\section*{Why are coupled-cluster excitation energies size-intensive, and what happens when two molecules are excited at once?}

\textbf{Question.} Take a chain of $N$ molecules of a process gas, say water, spaced 100 \AA{} apart, and treat the molecules as noninteracting. Exciting one of them should then cost the same energy whatever $N$ is, and exciting two at once should cost the sum of the two separate energies. Equation-of-motion coupled-cluster theory with singles and doubles (EOM-CCSD) expands an excited state linearly in the same determinants as configuration interaction with singles and doubles (CISD). Does either method have these two properties? If the methods differ, which step makes the difference? I would like to see a derivation, with numbers for a simple case.

\bigskip

\textbf{Answer.} Coupled-cluster (CC) theory truncated at any excitation rank has the first property, because the matrix whose eigenvalues are the excitation energies is block triangular. It has the second property when the product of the two excitation vectors fits within the truncation, and the example below shows CCSD violating it when the product does not fit. CISD lacks even the first property.

\subsection*{1. Premises and notation}

Divide the system into two fragments $A$ and $B$, and assume the following.

\begin{enumerate}
\item There is a finite orthonormal set of spin orbitals, each belonging to one fragment. The Hamiltonian is $H=H_A+H_B$, where $H_X$ is built from the creation and annihilation operators of fragment $X$ and conserves its electron number $\hat N_X$.
\item The reference $|0\rangle=|0_A0_B\rangle$ is a single determinant, the antisymmetrised product of the reference determinants of the fragments.
\item An excitation operator $\tau_\mu$ of rank $\rho_\mu$ moves $\rho_\mu$ electrons from occupied to unoccupied orbitals, giving the normalised determinant $|\mu\rangle=\tau_\mu|0\rangle$. All excitations with $1\le\rho_\mu\le n$ are retained, with the same $n$ for the fragments and for the whole. CCSD and CISD have $n=2$.
\item The CC equations of each isolated fragment have a solution. For the whole system we use the solution constructed from these in Section 3.
\end{enumerate}

We call a method \emph{size-intensive} if every excitation energy it gives for isolated $A$ is also among the excitation energies it gives for $A$ and $B$ together.

Excitation operators commute with one another, since each is a string of an even number of mutually anticommuting factors: creators of unoccupied orbitals and annihilators of occupied ones. Likewise, operators $O_A$ and $O_B$ that act on different fragments and conserve their electron numbers contain even numbers of fermion operators. They therefore commute, and their expectation values in the product reference factorise without a sign:
\begin{equation}
\langle 0|O_AO_B|0\rangle=\langle 0_A|O_A|0_A\rangle\,\langle 0_B|O_B|0_B\rangle .
\label{eq:factor}
\end{equation}

The retained excitations fall into four classes:

\begin{itemize}
\item class $A$: operators $\tau_\alpha$ acting within $A$;
\item class $B$: operators $\tau_\beta$ acting within $B$;
\item class $AB$: products $\tau_\alpha\tau_\beta$ with $\rho_\alpha+\rho_\beta\le n$;
\item class CT: charge-transfer excitations, which change $\hat N_A$.
\end{itemize}

The list is complete. An excitation that conserves $\hat N_A$ creates as many particles as holes on each fragment, so its factors can be reordered into one of the first three forms, with the sign absorbed in its definition.

\subsection*{2. Excitation energies as eigenvalues of the Jacobian}

The CC ground state is $e^T|0\rangle$ with $T=\sum_\mu t_\mu\tau_\mu$. With $\bar H=e^{-T}He^{T}$, its energy and amplitudes are defined by
\begin{equation}
E=\langle 0|\bar H|0\rangle,\qquad
\Omega_\mu\equiv\langle\mu|\bar H|0\rangle=0
\label{eq:cc}
\end{equation}
for all retained $\mu$. Because $\tau_\nu$ commutes with $T$, we have $\partial e^{\pm T}/\partial t_\nu=\pm\tau_\nu e^{\pm T}$. The Jacobian of the amplitude equations is therefore
\begin{equation}
J_{\mu\nu}\equiv\frac{\partial\Omega_\mu}{\partial t_\nu}
=\langle\mu|[\bar H,\tau_\nu]|0\rangle .
\label{eq:jac}
\end{equation}

EOM-CC defines the state energies as the eigenvalues of $\bar H$ in the space of the reference and the retained determinants. To connect this with $J$, consider the term $\langle\mu|\tau_\nu\bar H|0\rangle$ of the commutator. The vector $\tau_\nu^\dagger|\mu\rangle$ is the reference if $\mu=\nu$. Otherwise it is zero or, up to a sign, an excited determinant of lower rank than $\mu$. Such a determinant is retained, so its projection on $\bar H|0\rangle$ vanishes by \eqref{eq:cc}. Hence $\langle\mu|\tau_\nu\bar H|0\rangle=E\delta_{\mu\nu}$, and the EOM matrix, with the reference listed first, is
\begin{equation}
\bar{\mathbf H}-E\,\mathbf 1=
\begin{pmatrix}0&\eta\\ 0&J\end{pmatrix},
\qquad
\eta_\nu=\langle 0|\bar H|\nu\rangle .
\label{eq:eom}
\end{equation}
Its eigenvalues are zero, for the ground state, and those of $J$. The excitation energies $\omega$ thus solve $Jx=\omega x$.

\subsection*{3. The ground state separates}

Let $T_A$ and $T_B$ solve the equations of the isolated fragments, with energies $E_A$ and $E_B$. Try
\begin{equation}
T=T_A+T_B ,
\label{eq:T}
\end{equation}
with all amplitudes of classes $AB$ and CT equal to zero. Since $T_B$ commutes with $T_A$ and $H_A$, it cancels from the transform of $H_A$, and $T_A$ cancels from that of $H_B$:
\begin{equation}
\bar H=\bar H_A+\bar H_B,\qquad \bar H_X=e^{-T_X}H_Xe^{T_X}.
\label{eq:Hsep}
\end{equation}
Now use \eqref{eq:factor} and the orthogonality relations $\langle\alpha|0_A\rangle=\langle\beta|0_B\rangle=0$:
\begin{align}
\Omega_\alpha&=\langle\alpha|\bar H_A|0_A\rangle+\langle\alpha|0_A\rangle E_B=0,\\
\Omega_\beta&=\langle\beta|\bar H_B|0_B\rangle+\langle\beta|0_B\rangle E_A=0,\\
\Omega_{\alpha\beta}&=\langle\alpha|\bar H_A|0_A\rangle\langle\beta|0_B\rangle
+\langle\alpha|0_A\rangle\langle\beta|\bar H_B|0_B\rangle=0 .
\end{align}
In the first two lines the leading terms vanish by the fragment equations. The CT projections vanish because $\bar H$ conserves $\hat N_A$, whereas a CT determinant has a different $\hat N_A$ from the reference. So \eqref{eq:T} solves all the equations of the whole system, and projection on the reference gives $E=E_A+E_B$.

\subsection*{4. The blocks of the Jacobian}

Conservation of $\hat N_A$ makes $J_{\mu\nu}$ vanish unless $\mu$ and $\nu$ change $\hat N_A$ by the same amount. The CT class therefore forms a block $J^{\mathrm{CT}}$ with no coupling to the other three.

For the remaining classes define $G_\alpha=[\bar H_A,\tau_\alpha]$, an operator on $A$, and $G_\beta=[\bar H_B,\tau_\beta]$, an operator on $B$. Because $\langle 0_A|\tau_\alpha=0$, the quantities in \eqref{eq:eom} for isolated $A$ are
\begin{equation}
J^A_{\alpha'\alpha}=\langle\alpha'|G_\alpha|0_A\rangle,\qquad
\eta^A_\alpha=\langle 0_A|G_\alpha|0_A\rangle ,
\end{equation}
and likewise for $B$.

\emph{Columns of class $A$.} By \eqref{eq:Hsep}, $[\bar H,\tau_\alpha]=G_\alpha$, since $\bar H_B$ commutes with $\tau_\alpha$. This operator leaves $B$ in its reference state, so
\begin{align}
J_{\alpha',\alpha}&=J^A_{\alpha'\alpha},\\
J_{\beta',\alpha}&=\eta^A_\alpha\,\langle\beta'|0_B\rangle=0,\\
J_{\alpha'\beta',\alpha}&=J^A_{\alpha'\alpha}\,\langle\beta'|0_B\rangle=0 .
\label{eq:zero}
\end{align}
The columns of class $B$ follow by exchanging the fragments.

\emph{Columns of class $AB$.} The product rule for commutators gives
\begin{equation}
[\bar H,\tau_\alpha\tau_\beta]=G_\alpha\tau_\beta+\tau_\alpha G_\beta .
\end{equation}
In a row of class $A$ the first term carries the factor $\langle 0_B|\beta\rangle=0$, and in a row of class $B$ the second carries $\langle 0_A|\alpha\rangle=0$. In a row of class $AB$ both terms contribute. Thus
\begin{align}
J_{\alpha',\alpha\beta}&=\delta_{\alpha'\alpha}\,\eta^B_\beta\equiv C^A_{\alpha',\alpha\beta},\\
J_{\beta',\alpha\beta}&=\eta^A_\alpha\,\delta_{\beta'\beta}\equiv C^B_{\beta',\alpha\beta},\\
J_{\alpha'\beta',\alpha\beta}&=J^A_{\alpha'\alpha}\,\delta_{\beta'\beta}
+\delta_{\alpha'\alpha}\,J^B_{\beta'\beta}\equiv J^{AB}_{\alpha'\beta',\alpha\beta}.
\label{eq:JAB}
\end{align}
In the order $A$, $B$, $AB$, CT the Jacobian is
\begin{equation}
J=\begin{pmatrix}
J^A&0&C^A&0\\
0&J^B&C^B&0\\
0&0&J^{AB}&0\\
0&0&0&J^{\mathrm{CT}}
\end{pmatrix}.
\label{eq:block}
\end{equation}

\subsection*{5. Local excitations}

The determinant of a block triangular matrix is the product of the determinants of its diagonal blocks:
\begin{equation}
\det(J-\omega)=\det(J^A-\omega)\,\det(J^B-\omega)\,
\det(J^{AB}-\omega)\,\det(J^{\mathrm{CT}}-\omega).
\label{eq:det}
\end{equation}
The couplings $C^A$ and $C^B$ have dropped out, and $J^A$ is the Jacobian of isolated $A$. Every excitation energy $\omega_A$ of that fragment is therefore an excitation energy of the whole system. The first block column of \eqref{eq:block} also gives the right eigenvector:
\begin{equation}
J^Ax^A=\omega_Ax^A
\quad\Longrightarrow\quad
J\begin{pmatrix}x^A\\0\\0\\0\end{pmatrix}
=\omega_A\begin{pmatrix}x^A\\0\\0\\0\end{pmatrix}.
\label{eq:intensive}
\end{equation}
This is size intensivity. It holds under premises 1--4 for any rank $n$, whether or not the truncated theory reproduces the full spectrum of the fragment.

For a chain, repeated use of Section 3 makes $T$ the sum of the monomer cluster operators. Take $A$ to be any one monomer and $B$ to be all the others. With $N$ identical monomers, \eqref{eq:intensive} then supplies $N$ independent eigenvectors with the same excitation energy, one on each monomer. Taking $A$ to be a pair shows in the same way that the excitation energies of a dimer persist in the chain.

\subsection*{6. Simultaneous excitations}

Excitations of both fragments at once belong to $J^{AB}$. On the space of all pairs $(\alpha,\beta)$ of retained fragment excitations, let $P$ project on the pairs with $\rho_\alpha+\rho_\beta\le n$. Equation \eqref{eq:JAB} says that, on the range of $P$,
\begin{equation}
J^{AB}=PLP,\qquad L=J^A\otimes\mathbf 1+\mathbf 1\otimes J^B .
\end{equation}
The product $y=x^A\otimes x^B$ of two fragment eigenvectors obeys $Ly=(\omega_A+\omega_B)y$. Inserting $Py=y-(1-P)y$ gives
\begin{equation}
J^{AB}Py=(\omega_A+\omega_B)\,Py-PL(1-P)\,y .
\label{eq:leak}
\end{equation}
If the product fits within the truncation, the last term vanishes, and by \eqref{eq:det}
\begin{equation}
Py=y\quad\Longrightarrow\quad \omega=\omega_A+\omega_B
\ \text{ is an eigenvalue of } J .
\label{eq:sum}
\end{equation}
The condition $Py=y$ means that the highest ranks present in $x^A$ and $x^B$ add up to at most $n$. It is met for all pairs of states when the whole product space is retained, $P=1$. For two fragments with two electrons each, $n=4$ suffices.

In CCSD the retained pairs consist of a single excitation on each fragment. Writing $J^X_{SS}$ for the singles--singles block of $J^X$, we get
\begin{equation}
J^{AB}=J^A_{SS}\otimes\mathbf 1+\mathbf 1\otimes J^B_{SS}\qquad(n=2).
\label{eq:ccsdpair}
\end{equation}
By Schur's theorem each singles block can be brought to upper triangular form, and the same transformations make \eqref{eq:ccsdpair} triangular. Its eigenvalues are thus sums of an eigenvalue of $J^A_{SS}$ and an eigenvalue of $J^B_{SS}$. The local energies $\omega_A$ and $\omega_B$ come from the complete matrices $J^A$ and $J^B$, which include the coupling of singles to doubles. That coupling is missing from the CCSD energies of simultaneous excitations.

\subsection*{7. The step that fails in CISD}

Configuration interaction diagonalises $H$ itself in the same determinants. The counterpart of the vanishing element \eqref{eq:zero} is
\begin{equation}
\langle\alpha'\beta'|H|\alpha\rangle=\delta_{\alpha'\alpha}\,\langle\beta'|H_B|0_B\rangle .
\end{equation}
With $\bar H_B$ in place of $H_B$, the last factor would be zero by the amplitude equations of $B$. In CI no equation removes it. For a double excitation $\beta'$ it couples the reference to $|\beta'\rangle$, which CISD retains. It also couples an excited determinant $|\alpha\rangle$ to $|\alpha\beta'\rangle$, which has rank at least three and is discarded. The doubles of $B$ thus act on the reference but not on the components in which $A$ is excited. The following model proves that this imbalance destroys intensivity.

\subsection*{8. A chain solved by both methods}

Give each monomer two electrons, an occupied spatial orbital $o$ and an unoccupied one $u$. Define
\begin{equation}
\tau_S=\frac{1}{\sqrt2}\sum_{\sigma=\uparrow,\downarrow}a^\dagger_{u\sigma}a_{o\sigma},
\qquad \tau_D=\tau_S^2 .
\end{equation}
The three normalised singlets of a monomer are $|0\rangle$, $|S\rangle=\tau_S|0\rangle$ and $|D\rangle=\tau_D|0\rangle$, and $\tau_S^3=0$. Assume a spin-free monomer Hamiltonian that in this basis reads
\begin{equation}
h=\begin{pmatrix}0&0&K\\0&s&v\\K&v&d\end{pmatrix},
\qquad 0<s<d,\quad K>0 ,
\label{eq:h}
\end{equation}
with eigenvalues $\varepsilon_0\le\varepsilon_1\le\varepsilon_2$. The zero between $|0\rangle$ and $|S\rangle$ is the Brillouin condition of a Hartree--Fock reference. The chain Hamiltonian is $H=\sum_i h_i$. It conserves the electron number and spin of each monomer, as do $\tau_S$, $\tau_D$ and the truncation by rank, so we may work in the sector where every monomer is a neutral singlet.

\emph{CCSD.} With $T=t_1\tau_S+t_2\tau_D$ on one monomer,
\begin{equation}
e^T|0\rangle=|0\rangle+t_1|S\rangle+\left(t_2+\tfrac12t_1^2\right)|D\rangle .
\end{equation}
The amplitude equations hold if this is the lowest eigenvector of $h$. Its eigenvalue $\varepsilon_0$ is negative, because the block of $h$ spanned by $|0\rangle$ and $|D\rangle$ has determinant $-K^2$ and hence a negative eigenvalue. The first two rows of the eigenvalue equation give
\begin{equation}
t_1=-\frac{v\,\varepsilon_0}{K(s-\varepsilon_0)},\qquad
t_2=\frac{\varepsilon_0}{K}-\frac{t_1^2}{2}.
\label{eq:amps}
\end{equation}
No monomer state is discarded, so $e^{-T}he^{T}$ has the same eigenvalues as $h$. By \eqref{eq:eom} and \eqref{eq:intensive}, the lowest local excitation energy is
\begin{equation}
\omega_1=\varepsilon_1-\varepsilon_0\qquad\text{for every }N.
\label{eq:w1}
\end{equation}

For the simultaneous excitation we need the singles row of the monomer Jacobian. Using $\langle S|e^{-T}=\langle S|-t_1\langle 0|$, $e^T|S\rangle=|S\rangle+t_1|D\rangle$ and $e^T|D\rangle=|D\rangle$, we find
\begin{equation}
J_{SS}=s+vt_1-Kt_1^2-\varepsilon_0,\qquad J_{SD}=v-Kt_1 .
\label{eq:JSS}
\end{equation}
By \eqref{eq:ccsdpair}, CCSD places the excitation of two monomers at $2J_{SS}$. The monomer eigenvector $(x_S,x_D)$ satisfies $J_{SS}x_S+J_{SD}x_D=\omega_1x_S$, so for $x_S\ne0$ the departure from additivity is
\begin{equation}
2J_{SS}-2\omega_1=-2J_{SD}\,\frac{x_D}{x_S}.
\label{eq:defect}
\end{equation}
This is the last term of \eqref{eq:leak} divided by $x_S^2$. If $v=0$, then $t_1=0$ and the excitation is a pure single, with $\omega_1=s-\varepsilon_0=J_{SS}$. Additivity then holds for this state by \eqref{eq:sum}, although CCSD does not retain the whole product space.

\emph{CISD.} The retained states are the reference, $|S_i\rangle$, $|D_i\rangle$ and $|S_iS_j\rangle$ with $i<j$. The Hamiltonian acts on a pair as
\begin{equation}
H|S_iS_j\rangle=2s\,|S_iS_j\rangle+v\left(|D_iS_j\rangle+|S_iD_j\rangle\right)+K\sum_{k\ne i,j}|S_iS_jD_k\rangle .
\end{equation}
The terms in $v$ are triples and those in $K$ are quadruples, and CISD discards both. Each such pair is therefore a CISD eigenstate with energy $2s$.

From the other states form $\sum_iw_i|S_i\rangle$ and $\sum_iw_i|D_i\rangle$ with $\sum_iw_i^2=1$. The second combination couples to the reference with strength $K\sum_iw_i$. For the $N-1$ orthonormal choices with $\sum_iw_i=0$ this coupling vanishes. What remains is the lower right $2\times2$ block of \eqref{eq:h}, with eigenvalues independent of $N$:
\begin{equation}
\lambda_\pm=\frac{s+d}{2}\pm\sqrt{\frac{(d-s)^2}{4}+v^2}.
\label{eq:lam}
\end{equation}
The in-phase choice $w_i=1/\sqrt N$, together with the reference, gives
\begin{equation}
M_N=\begin{pmatrix}0&0&\sqrt N K\\0&s&v\\ \sqrt N K&v&d\end{pmatrix}.
\end{equation}
Its eigenvalues $E_N\le E_N'\le E_N''$ are the roots $z$ of
\begin{equation}
z\left[(z-s)(z-d)-v^2\right]=NK^2(z-s).
\label{eq:cubic}
\end{equation}
For $N=1$ they are $\varepsilon_0$, $\varepsilon_1$ and $\varepsilon_2$. The $N$ degenerate local excitations of CCSD are thus replaced by
\begin{equation}
\omega_{\mathrm{in}}=E_N'-E_N\quad(\text{one state}),\qquad
\omega_{\mathrm{out}}=\lambda_--E_N\quad(N-1\text{ states}).
\label{eq:wci}
\end{equation}

Cauchy's interlacing theorem gives $E_N\le\lambda_-\le E_N'$, and $\lambda_-\le s<2s$. So $E_N$ is the ground state of the sector, and no excited state lies below $\lambda_-$. The variational principle, applied to the block of $M_N$ formed by its first and third rows and columns, gives $E_N\le d/2-\sqrt{d^2/4+NK^2}$. Every CISD excitation energy in the sector therefore obeys
\begin{equation}
\omega^{\mathrm{CISD}}\ge\lambda_--\frac d2+\sqrt{\frac{d^2}{4}+NK^2}.
\label{eq:bound}
\end{equation}
The right side grows without limit, as $K\sqrt N$. For a long enough chain it exceeds the monomer value $\omega_1$, which is then absent from the CISD spectrum of the sector. CISD is not size-intensive.

\subsection*{9. Numbers for the chain}

Represent each water molecule of the chain by the monomer \eqref{eq:h}, with the assumed parameters $s=10$ eV, $d=25$ eV, $K=4$ eV and $v=3$ eV. The spacing of 100 \AA{} is represented by premise 1, which sets all terms between monomers to zero. The results belong to this model and are not properties of water.

Equation \eqref{eq:cubic} with $N=1$ gives $\varepsilon_0=-0.645$ eV and $\varepsilon_1=9.477$ eV. The amplitudes \eqref{eq:amps} are $t_1=0.0455$ and $t_2=-0.162$, and \eqref{eq:lam} gives $\lambda_-=9.422$ eV. The CISD ground-state energy, measured from the reference energy, and the excitation energies \eqref{eq:w1} and \eqref{eq:wci} are as follows, all in eV.

\begin{center}
\begin{tabular}{rcccc}
\hline
$N$ & CCSD $\omega_1$ & CISD $E_N$ & CISD $\omega_{\mathrm{in}}$ & CISD $\omega_{\mathrm{out}}$\\
\hline
1 & 10.12 & $-0.65$ & 10.12 & --\\
2 & 10.12 & $-1.26$ & 10.78 & 10.68\\
4 & 10.12 & $-2.40$ & 11.99 & 11.82\\
8 & 10.12 & $-4.44$ & 14.13 & 13.86\\
16 & 10.12 & $-7.90$ & 17.68 & 17.32\\
\hline
\end{tabular}
\end{center}

The two methods agree for one monomer. A second, noninteracting monomer raises the lowest CISD excitation energy by 0.56 eV. At $N=16$ the rise is 7.20 eV, and the excitation energy of 17.32 eV lies above the bound of 17.23 eV from \eqref{eq:bound}. The CCSD value stays at 10.12 eV.

CCSD and CISD are compared in the figure through their local excitation energies as functions of the chain length $N$, drawn as a continuous variable, for $s=10$ eV, $d=25$ eV, $K=4$ eV and $v=3$ eV. The CCSD energy $\omega_1$ is a horizontal line, which the CISD energy $\omega_{\mathrm{in}}$ meets only at $N=1$. Both $\omega_{\mathrm{in}}$ and $\omega_{\mathrm{out}}$, whose states exist for $N\ge2$, rise steadily and draw apart, although the monomers do not interact.

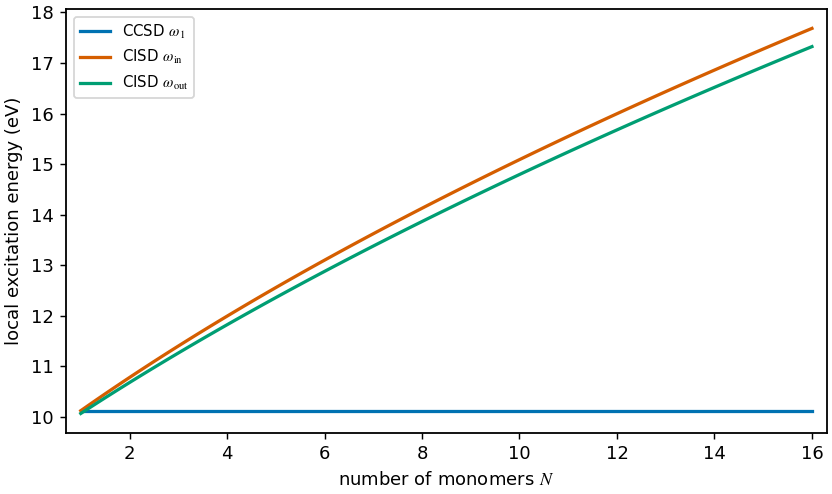

For two monomers excited at once, additivity requires $2\omega_1=20.24$ eV, which CC theory with $n=4$ delivers by \eqref{eq:sum}. CCSD gives $2J_{SS}=21.55$ eV from \eqref{eq:JSS}, too high by 1.30 eV in accordance with \eqref{eq:defect}. Since the excitation energies of a dimer persist in the chain, this error is the same for every $N\ge2$.